Q: What is the smallest model that gives the resonant dc voltage of an open-drain terahertz detector?

I have a gated InGaAs channel of length L, driven at a fixed 600 GHz. The ac voltage, of peak amplitude Uₐ, is applied between gate and source. The drain is open, and I tune the device with the dc gate voltage. For weak damping, sτ ≫ L, I would like to understand this formula for the dc source-drain voltage near the fundamental plasma resonance ω₀ = πs/(2L):

ΔU = (Uₐ²/U₀) (sτ/L)² / [1 + 4(ω − ω₀)²τ²]

Here s is the plasma-wave velocity, τ the momentum relaxation time and U₀ the dc gate voltage above threshold. Can I get it from a few variables instead of a whole transmission line? And what does it look like when I sweep the gate rather than the frequency?

A: One standing-wave mode is enough. It has two variables, a velocity amplitude p and a density amplitude q. Together they form a driven, damped oscillator, and the dc voltage comes from the time average of p². The formula follows in the limit sτ/L → ∞ at fixed (ω − ω₀)τ.

1. EQUATIONS AND SIGNS

Let U(x,t) be the gate-to-channel voltage minus the threshold voltage, with the source at x = 0 and the drain at x = L. The electron density is taken as proportional to the local U. With e > 0 the elementary charge, m the effective mass and v the electron velocity towards the drain, the model is

∂v/∂t + v ∂v/∂x + (e/m) ∂U/∂x + v/τ = 0
∂U/∂t + ∂(Uv)/∂x = 0

The boundary conditions are U(0,t) = U₀ + Uₐ cos ωt at the source and zero current, v(L,t) = 0, at the open drain.

Write U = U₀(1 + u), A = Uₐ/U₀ and s² = eU₀/m. The detector voltage is ΔU = ⟨U(L)⟩ − ⟨U(0)⟩, where ⟨ ⟩ is a time average. The gate potential is the same along the channel, so ΔU equals the source potential minus the drain potential. A positive ΔU means that the drain is negative with respect to the source.

2. HOW AN OSCILLATION MAKES A DC VOLTAGE

Let u₁ and v₁ be the parts linear in A, and u₂ and v₂ the dc parts of order A². The time average of the continuity equation says that v₂ + ⟨u₁v₁⟩ does not depend on x. It is zero at the drain, so v₂ = −⟨u₁v₁⟩ everywhere.

Put this into the averaged momentum equation and integrate from source to drain:

ΔU/U₀ = ⟨v₁(0)²⟩/(2s²) + (1/(s²τ)) ∫₀ᴸ ⟨u₁v₁⟩ dx     (1)

The first term is a Bernoulli pressure: the electrons oscillate at the source and stand still at the drain. The second term is the drag on the dc backflow v₂.

3. KEEP ONE MODE

With κ = π/(2L), take

u₁ = A cos ωt + q(t) sin κx
v₁ = p(t) cos κx

This satisfies both boundary conditions. The linear momentum equation then holds at every x if

dp/dt + p/τ + s²κ q = 0

The linear continuity equation is projected on sin κx. The uniform drive has the projection ∫sin κx dx / ∫sin² κx dx = 4/π, both integrals running from 0 to L, so

dq/dt − κp = −(4/π) d(A cos ωt)/dt

Eliminate q, using s²κ · 4/π = 2s²/L and sκ = ω₀:

d²p/dt² + (1/τ) dp/dt + ω₀² p = (2s²/L) d(A cos ωt)/dt

With the time factor exp(−iωt), the complex amplitude of p is

p = −iω (2s²/L) A / (ω₀² − ω² − iω/τ)     (2)

and therefore

⟨p²⟩ = ½ (2s²τA/L)² / [1 + τ²(ω₀² − ω²)²/ω²]

4. THE DC VOLTAGE OF THE ONE-MODE MODEL

Two averages are needed for the drag term:

• Multiply the momentum equation by p and average. Since ⟨p dp/dt⟩ = 0, this gives ⟨pq⟩ = −⟨p²⟩/(s²κτ).
• The real part of (2) gives ⟨p A cos ωt⟩ = L⟨p²⟩/(2s²τ).

With ∫cos κx dx = 1/κ and ∫sin κx cos κx dx = 1/(2κ), the drag term in (1) becomes

(⟨p²⟩/s²) (L/sτ)² (π − 2)/π²

Adding the Bernoulli term ⟨p²⟩/(2s²) gives the closed form

ΔU = (Uₐ²/U₀) (sτ/L)² [1 + (2(π − 2)/π²)(L/sτ)²] / [1 + τ²(ω₀² − ω²)²/ω²]     (3)

Now hold y = 2(ω − ω₀)τ fixed and let sτ/L → ∞. Since ω₀τ = (π/2)(sτ/L), the ratio ω/ω₀ tends to 1. Then (ω₀² − ω²)/ω = (ω₀ − ω)(ω₀ + ω)/ω tends to −2(ω − ω₀), and the square bracket in the numerator tends to 1. What remains is your formula, with its prefactor and its linewidth.

The factor (sτ/L)² is thus the square of a resonant velocity amplitude: at ω = ω₀ the electrons at the source reach 2s(sτ/L)(Uₐ/U₀). The expansion in A requires this to be small compared with s.

5. SWEEPING THE GATE AT FIXED FREQUENCY

In a gate sweep ω is constant and s² = eU₀/m changes. The resonance ω₀ = ω lies at

Uᵣ = 4mω²L²/(π²e)

and ω₀²/ω² = U₀/Uᵣ. The prefactor simplifies as well, because s²/U₀ = e/m:

(Uₐ²/U₀)(sτ/L)² = eτ²Uₐ²/(mL²) ≡ P

So P does not depend on the gate voltage. The Bernoulli part of (3) is

ΔU_B = P / [1 + ω²τ²(U₀/Uᵣ − 1)²]

This is a Lorentzian in U₀, centred at Uᵣ, with half-width Uᵣ/(ωτ) at half maximum.

6. NUMBERS

These belong to a model channel. I assume an effective mass of 0.04 electron masses, L = 400 nm, τ = 3 ps and Uₐ = 1 mV. At 600 GHz this gives:

• resonant gate voltage above threshold: Uᵣ = 210 mV
• plasma velocity at resonance: s = 960 km/s
• damping parameter at resonance: sτ/L = 7.20
• half-width of the gate resonance: Uᵣ/(ωτ) = 18.5 mV
• height: P = 0.247 mV
• peak source velocity divided by s: 0.0687

7. COMPARISON WITH THE WHOLE LINE

The linear equations can also be solved without truncation. With k² = ω(ω + i/τ)/s², the complex amplitudes are

u₁ = A cos k(L − x) / cos kL
v₁ = −iωA sin k(L − x) / (k cos kL)

Write k = k′ + ik″ and β = 2ωτ/√(1 + ω²τ²). The flux in the drag term is

⟨u₁v₁⟩ = ωA² [k′ sinh 2k″(L − x) − k″ sin 2k′(L − x)] / [4|k|²(cos² k′L + sinh² k″L)]

Integrate it over x, and use 2k′k″ = ω/(s²τ) and k′² − k″² = ω²/s². Equation (1) then becomes

ΔU = (Uₐ²/4U₀) [(β + 1) sinh² k″L + (β − 1) sin² k′L] / [cos² k′L + sinh² k″L]     (4)

This is the full second-order answer for the equations of section 1. Here are the three results at the resonance and at one half-width on either side:

U₀ = 191 mV
   one mode, eq. (3): 0.124 mV
   your formula: 0.121 mV
   whole line, eq. (4): 0.119 mV

U₀ = 210 mV
   one mode, eq. (3): 0.248 mV
   your formula: 0.247 mV
   whole line, eq. (4): 0.249 mV

U₀ = 228 mV
   one mode, eq. (3): 0.124 mV
   your formula: 0.126 mV
   whole line, eq. (4): 0.129 mV

Over these three points, the largest deviation from the whole line is 4.8 % for the one-mode model and 2.4 % for your formula.

Where does the one-mode deviation come from? The velocity at the source of the whole line is a sum over all standing waves, with ωₙ = (2n − 1)ω₀:

v₁(0) = −iω (2s²A/L) Σₙ 1/(ωₙ² − ω² − iω/τ),  n = 1, 2, 3, …

The term n = 1 is equation (2). Near ω₀ it grows in proportion to sτ/L, while the sum of all the other terms stays bounded. Their relative share therefore vanishes as sτ/L → ∞.

The same limit can be taken in (4). At fixed y,

kL = π/2 + (y + i)/(2sτ/L) + terms of order (L/sτ)²

so cos² k′L + sinh² k″L tends to (1 + y²)/(4(sτ/L)²), β tends to 2, and the numerator tends to 1. Equation (4) reduces to

ΔU = (Uₐ²/U₀)(sτ/L)²/(1 + y²)

which is your formula again.

As a check, take sτ/L = 1000 and y = 1, and divide ΔU by (Uₐ²/U₀)(sτ/L)². The limiting value is 1/2. The one-mode model gives 0.50008 and the whole line gives 0.49992.

SUMMARY

The result rests on these premises: density proportional to the local gate voltage, one relaxation time τ, a fixed ac voltage at the source, no current at the drain, and an oscillation weak enough for second order in Uₐ. Under them, the resonant detector is one damped oscillator followed by a squaring step. The oscillator supplies the factor (sτ/L)² and the Lorentzian, and the Bernoulli term turns the squared velocity into a dc voltage. At fixed frequency, the gate sweep traces that resonance around Uᵣ = 4mω²L²/(π²e).

The plot below shows this gate sweep from the whole-line result (4) for three relaxation times, at 600 GHz with L = 400 nm, an effective mass of 0.04 electron masses and Uₐ = 1 mV. A longer τ makes the peak higher and narrower, while it stays near Uᵣ.

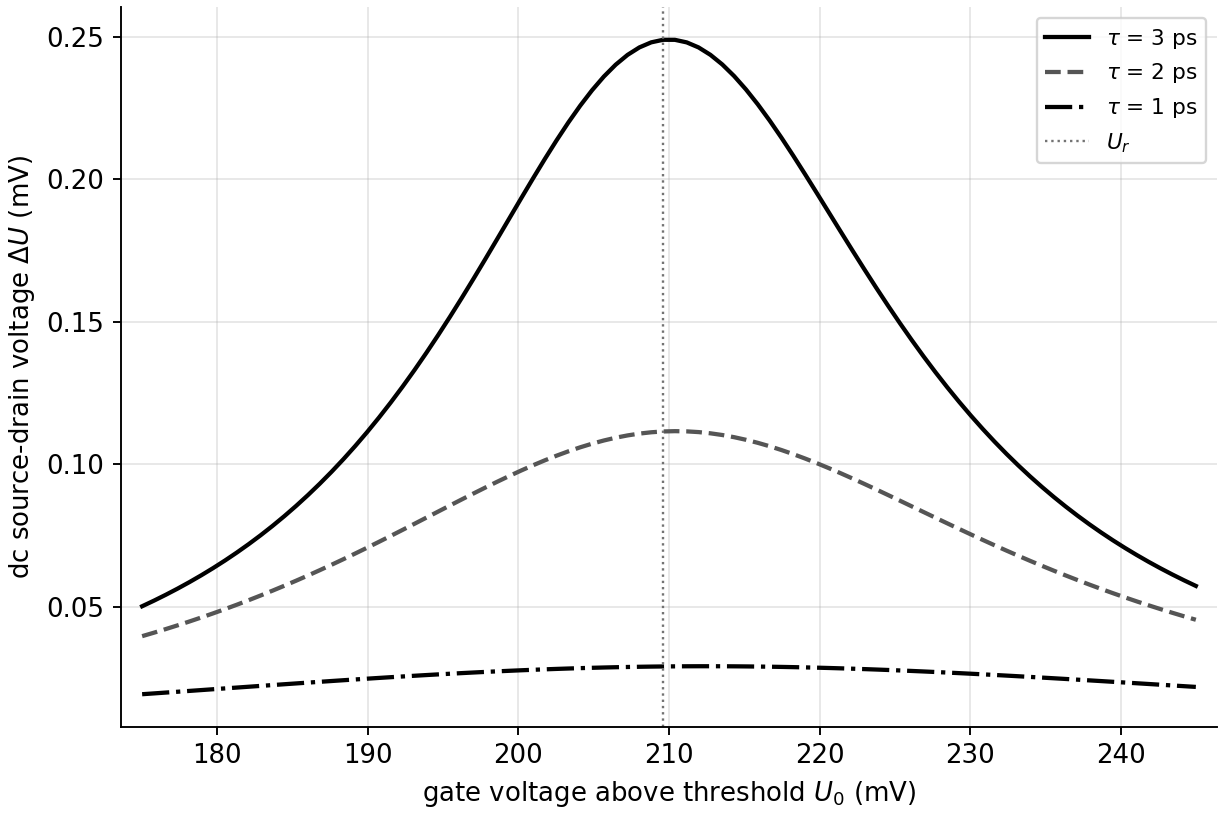

